## Appendix: Response of the Ni(110) photocurrent to changes in the hole propagator

### A.1 Question and conventions

Light of photon energy $h\nu$ ejects electrons from Ni(110) along the surface normal. The hole left behind carries a local self-energy. One quantity at a time is then changed: the damping of the hole, its coupling to a second excitation, the temperature, the photon energy, or the sign of an interference term. The question is in which direction the photocurrent responds, and by how much.

Energies are counted from the chemical potential $\mu=0$, which is held fixed. The final energy is $E$ and the hole energy is $\varepsilon=E-h\nu$. One spin channel is treated. The propagators are

$$G^r(E)=[E-H-\Sigma^r(E)+i0^+]^{-1},\qquad G^a=(G^r)^\dagger ,$$

and the one-particle density matrix is $\rho=-i\int \frac{dE}{2\pi}\,G^<(E)$. In equilibrium

$$G^<(E)=f(E)\,[G^a(E)-G^r(E)],$$

with the Fermi function $f$. The vector potential is $\mathbf A e^{-i\omega t}+\text{c.c.}$ with $\hbar\omega=h\nu$. Its linear coupling to the electrons is $\Delta e^{-i\omega t}+\Delta^\dagger e^{i\omega t}$, where $\Delta=\frac{e}{2m}(\mathbf A\cdot\mathbf p+\mathbf p\cdot\mathbf A)$ and $e>0$.

### A.2 From three currents to one matrix element

The detector measures a current, and each of the two couplings to the light contains a current as well. The steady signal of second order in $\mathbf A$ is therefore a correlation function of three currents. Vertex corrections are left out: the self-energies keep their values without light, and no interaction line joins different propagators.

The Keldysh expansion then gives for the steady part of $G^<$

$$
\begin{aligned}
\delta G^<(E)={}&G^r\Delta G^r_-\Delta^\dagger G^<+G^r\Delta G^<_-\Delta^\dagger G^a\\
&+G^<\Delta G^a_-\Delta^\dagger G^a+(\Delta\leftrightarrow\Delta^\dagger,\;h\nu\to-h\nu).
\end{aligned}
$$

The subscript minus marks the argument $E-h\nu$; the other propagators are taken at $E$. The final energy lies above the vacuum level, and $f$ is set to zero there and at $E+h\nu$. The first and third terms contain $G^<(E)$ and vanish. The exchanged terms contain $G^<(E)$ or $G^<(E+h\nu)$ and vanish too. The coupling quadratic in $\mathbf A$ enters in first order, next to a factor $G^<(E)$, and drops out for the same reason. What remains is

$$\delta G^<(E)=G^r(E)\,\Delta\,G^<(E-h\nu)\,\Delta^\dagger\,G^a(E).$$

The detector stands at a large distance $R$ in vacuum, outside the light beam. There the free propagator

$$-\frac{m}{2\pi\hbar^2}\frac{e^{ik|\mathbf R-\mathbf r|}}{|\mathbf R-\mathbf r|}$$

turns into an outgoing spherical wave times $e^{-i\mathbf k\cdot\mathbf r}$, where $\mathbf k$ points to the detector. Scattering in the crystal, described by $V+\Sigma^r$, replaces the plane wave by a full final state:

$$G^r(\mathbf R,\mathbf r;E)\to-\frac{m}{2\pi\hbar^2}\frac{e^{ikR}}{R}\,\langle\phi|\mathbf r\rangle,\qquad |\phi\rangle=[1+G^a(E)(V+\Sigma^r)^\dagger]\,|\mathbf k\rangle .$$

Here $|\mathbf k\rangle$ is a plane wave of unit amplitude, and $|\phi\rangle$ is the time-reversed LEED state. The spherical wave $e^{ikR}/R$ carries the flux $\hbar k/m$ per solid angle. Collecting the factors gives

$$\frac{dI}{d\Omega\,dE}=\frac{\hbar k}{m}\left(\frac{m}{2\pi\hbar^2}\right)^2\frac{1}{2\pi}\,(-i)\langle\phi|\Delta G^<(\varepsilon)\Delta^\dagger|\phi\rangle .$$

Since $-i\langle\phi|\Delta(G^a-G^r)\Delta^\dagger|\phi\rangle=-2\,\mathrm{Im}\langle\phi|\Delta G^r\Delta^\dagger|\phi\rangle$, this becomes the Pendry form

$$\boxed{\frac{dI}{d\Omega\,dE}=\frac{mk}{4\pi^2\hbar^3}\,f(E-h\nu)\left[-\frac1\pi\,\mathrm{Im}\langle\phi|\Delta\,G^r(E-h\nu)\,\Delta^\dagger|\phi\rangle\right]}$$

for the number of electrons per time, solid angle and energy.

For independent electrons, $G^r(\varepsilon)=\sum_i|i\rangle\langle i|/(\varepsilon-\varepsilon_i+i0^+)$. The bracket becomes a sum of delta functions, and the Feibelman–Eastman form follows:

$$\frac{dI}{d\Omega\,dE}=\frac{mk}{4\pi^2\hbar^3}\sum_i f(\varepsilon_i)\,|\langle\phi|\Delta|i\rangle|^2\,\delta(E-h\nu-\varepsilon_i).$$

This is the golden rule: the prefactor equals $2\pi/\hbar$ times the density $mk/(8\pi^3\hbar^2)$ of plane waves per solid angle and energy.

### A.3 The model hole

The crystal is modelled by a slab with a finite number of layers, and the surface-parallel momentum is zero. One $d$-like Bloch state $|d\rangle$ with energy $e_d$ is assumed to carry the signal, with the amplitude $m_d=\langle\phi|\Delta|d\rangle$. The self-energy is assumed to act on this state as a number. Its assumed form is

$$\Sigma(\varepsilon)=-i\Gamma+\frac{U^2}{\varepsilon-e_s+i\Gamma}.$$

The assumed parameters are a $d$ level 1.5 eV below $\mu$, a second excitation $e_s$ at 5.5 eV below $\mu$, a coupling $U$ of 1.5 eV and a damping $\Gamma$ of 0.2 eV. All numbers below that depend on them are results of this model.

The current divided by $mk|m_d|^2/(4\pi^2\hbar^3)$ is $f(\varepsilon)S(\varepsilon)$, called the reduced current, with $S=-\frac1\pi\,\mathrm{Im}\,[\varepsilon-e_d-\Sigma(\varepsilon)]^{-1}$. Partial fractions give two Lorentzians,

$$S(\varepsilon)=\sum_{j=\pm}\frac{w_j}{\pi}\frac{\Gamma}{(\varepsilon-E_j)^2+\Gamma^2},$$

$$E_\pm=\frac{e_d+e_s}{2}\pm Q,\qquad w_\pm=\frac12\pm\frac{e_d-e_s}{4Q},\qquad Q=\sqrt{\frac{(e_d-e_s)^2}{4}+U^2}.$$

The upper line lies 1.00 eV below $\mu$ and has the weight 0.900. The lower line lies 6.00 eV below $\mu$ and has the weight 0.100. The weights add up to 1, and the centre of gravity $w_+E_++w_-E_-$ equals $e_d$.

### A.4 Five changes

#### Change 1: the damping rises from 0.2 eV to an assumed value of 0.4 eV

**Reasoning.** The weights $w_j$ and positions $E_j$ do not contain $\Gamma$. Each line becomes wider at fixed area. The height of the upper line is close to $w_+/(\pi\Gamma)$, so doubling $\Gamma$ should halve it. The occupied area should fall as well, because wider lines reach further above $\mu$, where $f$ removes the current. At zero temperature this area is

$$N=\sum_j w_j\left[\frac12+\frac1\pi\arctan\frac{|E_j|}{\Gamma}\right].$$

Its derivative with respect to $\Gamma$ gives the linear estimate

$$\delta N\approx-\frac{\delta\Gamma}{\pi}\sum_j\frac{w_j|E_j|}{E_j^2+\Gamma^2},$$

which amounts to −0.0562.

**Calculation.** At $\varepsilon=E_+$ the function $S$ falls from 1.43 to 0.717 per eV, a ratio of 0.500. The occupied area goes from 0.942 to 0.889, a change of −0.0535. The height therefore responds strongly and the area weakly: the height measures the damping, while the area registers the tail above $\mu$.

#### Change 2: the coupling rises from 1.5 eV to an assumed value of 1.75 eV

**Reasoning.** The coupled levels $e_d$ and $e_s$ repel each other. A larger $U$ pushes the upper line towards $\mu$ and mixes more of the second excitation into it, so the upper line loses weight to the lower one. The centre of gravity stays at $e_d$. To first order,

$$\delta E_+\approx\frac{U}{Q}\,\delta U,\qquad \delta w_+\approx-\frac{(e_d-e_s)\,U}{4Q^3}\,\delta U .$$

The estimates are a shift of 0.150 eV and a weight change of −0.0240.

**Calculation.** The full expressions give a shift of 0.158 eV and a weight change of −0.0237. The weight of the lower line grows from 0.100 to 0.124. In contrast to Change 1, the lines move, because $E_\pm$ depends on $U$ but not on $\Gamma$.

How can a larger damping be told from a larger coupling in the upper line? The plot shows $S(\varepsilon)$, without the Fermi function, for the original $\Gamma$ of 0.2 eV and $U$ of 1.5 eV, and with either $\Gamma$ raised to 0.4 eV or $U$ raised to 1.75 eV, while $e_d$, $e_s$ and the other parameter stay fixed. The larger damping lowers and broadens the line where it stands, whereas the larger coupling moves it towards $\mu$ and hardly changes its height.

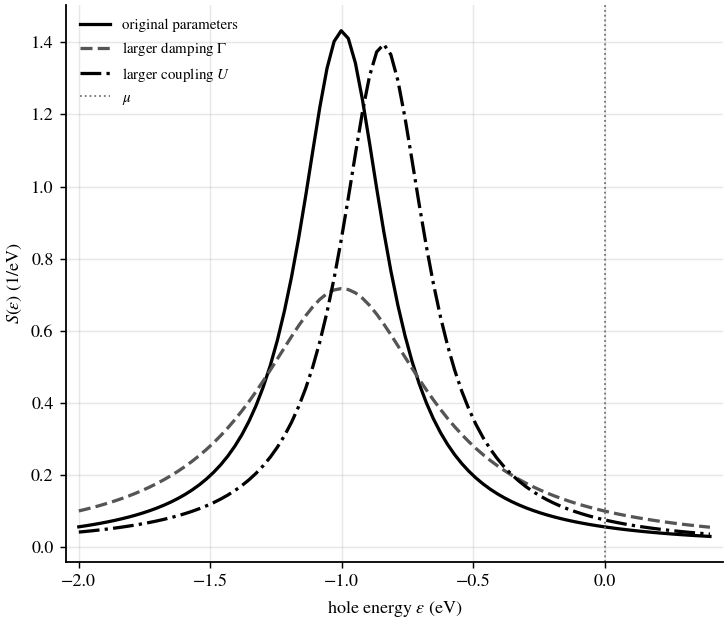

#### Change 3: the temperature rises from 300 to 600 K

**Reasoning.** The self-energy is held fixed, so temperature acts through $f(\varepsilon)$ alone. The upper line lies many times $k_BT$ below $\mu$, and its height should stay the same. Near $\mu$, emission is removed below and added above. Since $S$ decreases with energy there, more is removed than added, and the occupied area must fall. The leading Sommerfeld term is

$$\delta N\approx\frac{\pi^2}{6}\,k_B^2(T_2^2-T_1^2)\,S'(0),\qquad S'(0)=\frac{2\Gamma}{\pi}\sum_j\frac{w_jE_j}{(E_j^2+\Gamma^2)^2}<0 ,$$

which gives −3.50 × 10⁻⁴.

**Calculation.** At the higher temperature the missing occupation $1-f(E_+)$ is 3.98 × 10⁻⁹, so the height of the upper line is unchanged to the three figures quoted. Integration of $S$ with the difference of the two Fermi functions gives an area change of −3.65 × 10⁻⁴. The response is negative, as predicted, and it comes from the tail at $\mu$.

#### Change 4: the photon energy rises from 20 to 40 eV

**Reasoning.** The current is compared at $\varepsilon=E_+$. The ratio $m_d/|\mathbf A|$ is assumed to be the same at both photon energies. The kinetic energy outside is

$$K=h\nu+E_+-\Phi=h\nu-b,\qquad b=\Phi-E_+ .$$

The work function $\Phi$ of the model face is assumed equal to the compiled polycrystalline value, 5.02 eV (Tran 2019).

The sign of the response depends on what is held fixed. At fixed $|\mathbf A|$, the current follows $k\propto\sqrt K$ and rises. At fixed photon flux, $2\epsilon_0c\,\omega|\mathbf A|^2/\hbar$ is constant, so $|\mathbf A|^2\propto1/h\nu$ and the current follows $\sqrt{h\nu-b}/h\nu$. This function has its maximum at $h\nu=2b$, which is 12.0 eV here. Both photon energies lie above it, so the current falls.

Leaving out $b$ gives the estimates $\sqrt{h\nu_2/h\nu_1}=$ 1.41 at fixed amplitude and $\sqrt{h\nu_1/h\nu_2}=$ 0.707 at fixed flux. Both are too low, since $(h\nu_2-b)/(h\nu_1-b)>h\nu_2/h\nu_1$ for $h\nu_2>h\nu_1>b>0$.

**Calculation.** The kinetic energy goes from 14.0 to 34.0 eV. The current changes by the factor 1.56 at fixed amplitude and by the factor 0.780 at fixed flux.

#### Change 5: an interference term changes sign

**Reasoning.** A second state $|p\rangle$, orthogonal to $|d\rangle$, is added to the model. It is assumed to lie 3 eV below $\mu$, to couple to $|d\rangle$ with $V$ of 0.5 eV, and to have the damping $\Gamma$ but no coupling to $e_s$. The light reaches both states:

$$\Delta^\dagger|\phi\rangle=m_d^*\,(|d\rangle+r|p\rangle),$$

with an assumed real ratio $r$ of 0.4. A change of the final state is now supposed to turn $r$ into $-r$ and to leave $|m_d|$ as it was.

A diagonal spectral function would not notice this. The Pendry form does, because the matrix element contains the cross term $2r\,G^r_{pd}$. In a line at energy $\mathcal E$, the $p$ amplitude is $V/(\mathcal E-e_p)$ times the $d$ amplitude. The upper line lies above $e_p$, so with $V>0$ the two amplitudes have equal signs and add for $r>0$. Reversing $r$ makes them subtract. With $\mathcal E\approx E_+$ the strength of the line should change by the factor

$$\left[\frac{1-rV/(E_+-e_p)}{1+rV/(E_+-e_p)}\right]^2=\text{0.669}.$$

The area summed over all lines, taken without $f$ and in units of $|m_d|^2$, is $1+r^2$ for either sign. What the upper line loses must appear in the lower lines.

**Calculation.** Diagonalising the coupled levels $e_p$, $e_d$ and $e_s$ puts the upper line 0.893 eV below $\mu$. Its strength is

$$L_\pm=\frac{[1\pm rV/(\mathcal E-e_p)]^2}{1+V^2/(\mathcal E-e_p)^2+U^2/(\mathcal E-e_s)^2},$$

where the upper sign belongs to the original ratio. It falls from 1.03 to 0.705, by the factor 0.683. The other two lines together rise from 0.129 to 0.455.

### A.5 Predictions and results

| Change | Quantity | Reasoning | Calculation |
|---|---|---|---|
| Damping doubled | height ratio, upper line | 1/2 | 0.500 |
| Damping doubled | change of occupied area | −0.0562 | −0.0535 |
| Larger coupling | shift of upper line (eV) | 0.150 | 0.158 |
| Larger coupling | weight change, upper line | −0.0240 | −0.0237 |
| Higher temperature | change of occupied area | −3.50 × 10⁻⁴ | −3.65 × 10⁻⁴ |
| Higher photon energy, fixed flux | current ratio, upper line | 0.707 | 0.780 |
| Interference reversed | strength ratio, upper line | 0.669 | 0.683 |

In the Pendry form, damping and coupling enter through $G^r(E-h\nu)$, temperature through $f(E-h\nu)$, photon energy, at fixed hole energy and fixed $m_d/|\mathbf A|$, through $k$ and $|\mathbf A|^2$, and interference through the off-diagonal part of $G^r$ between the states that $\Delta^\dagger|\phi\rangle$ contains.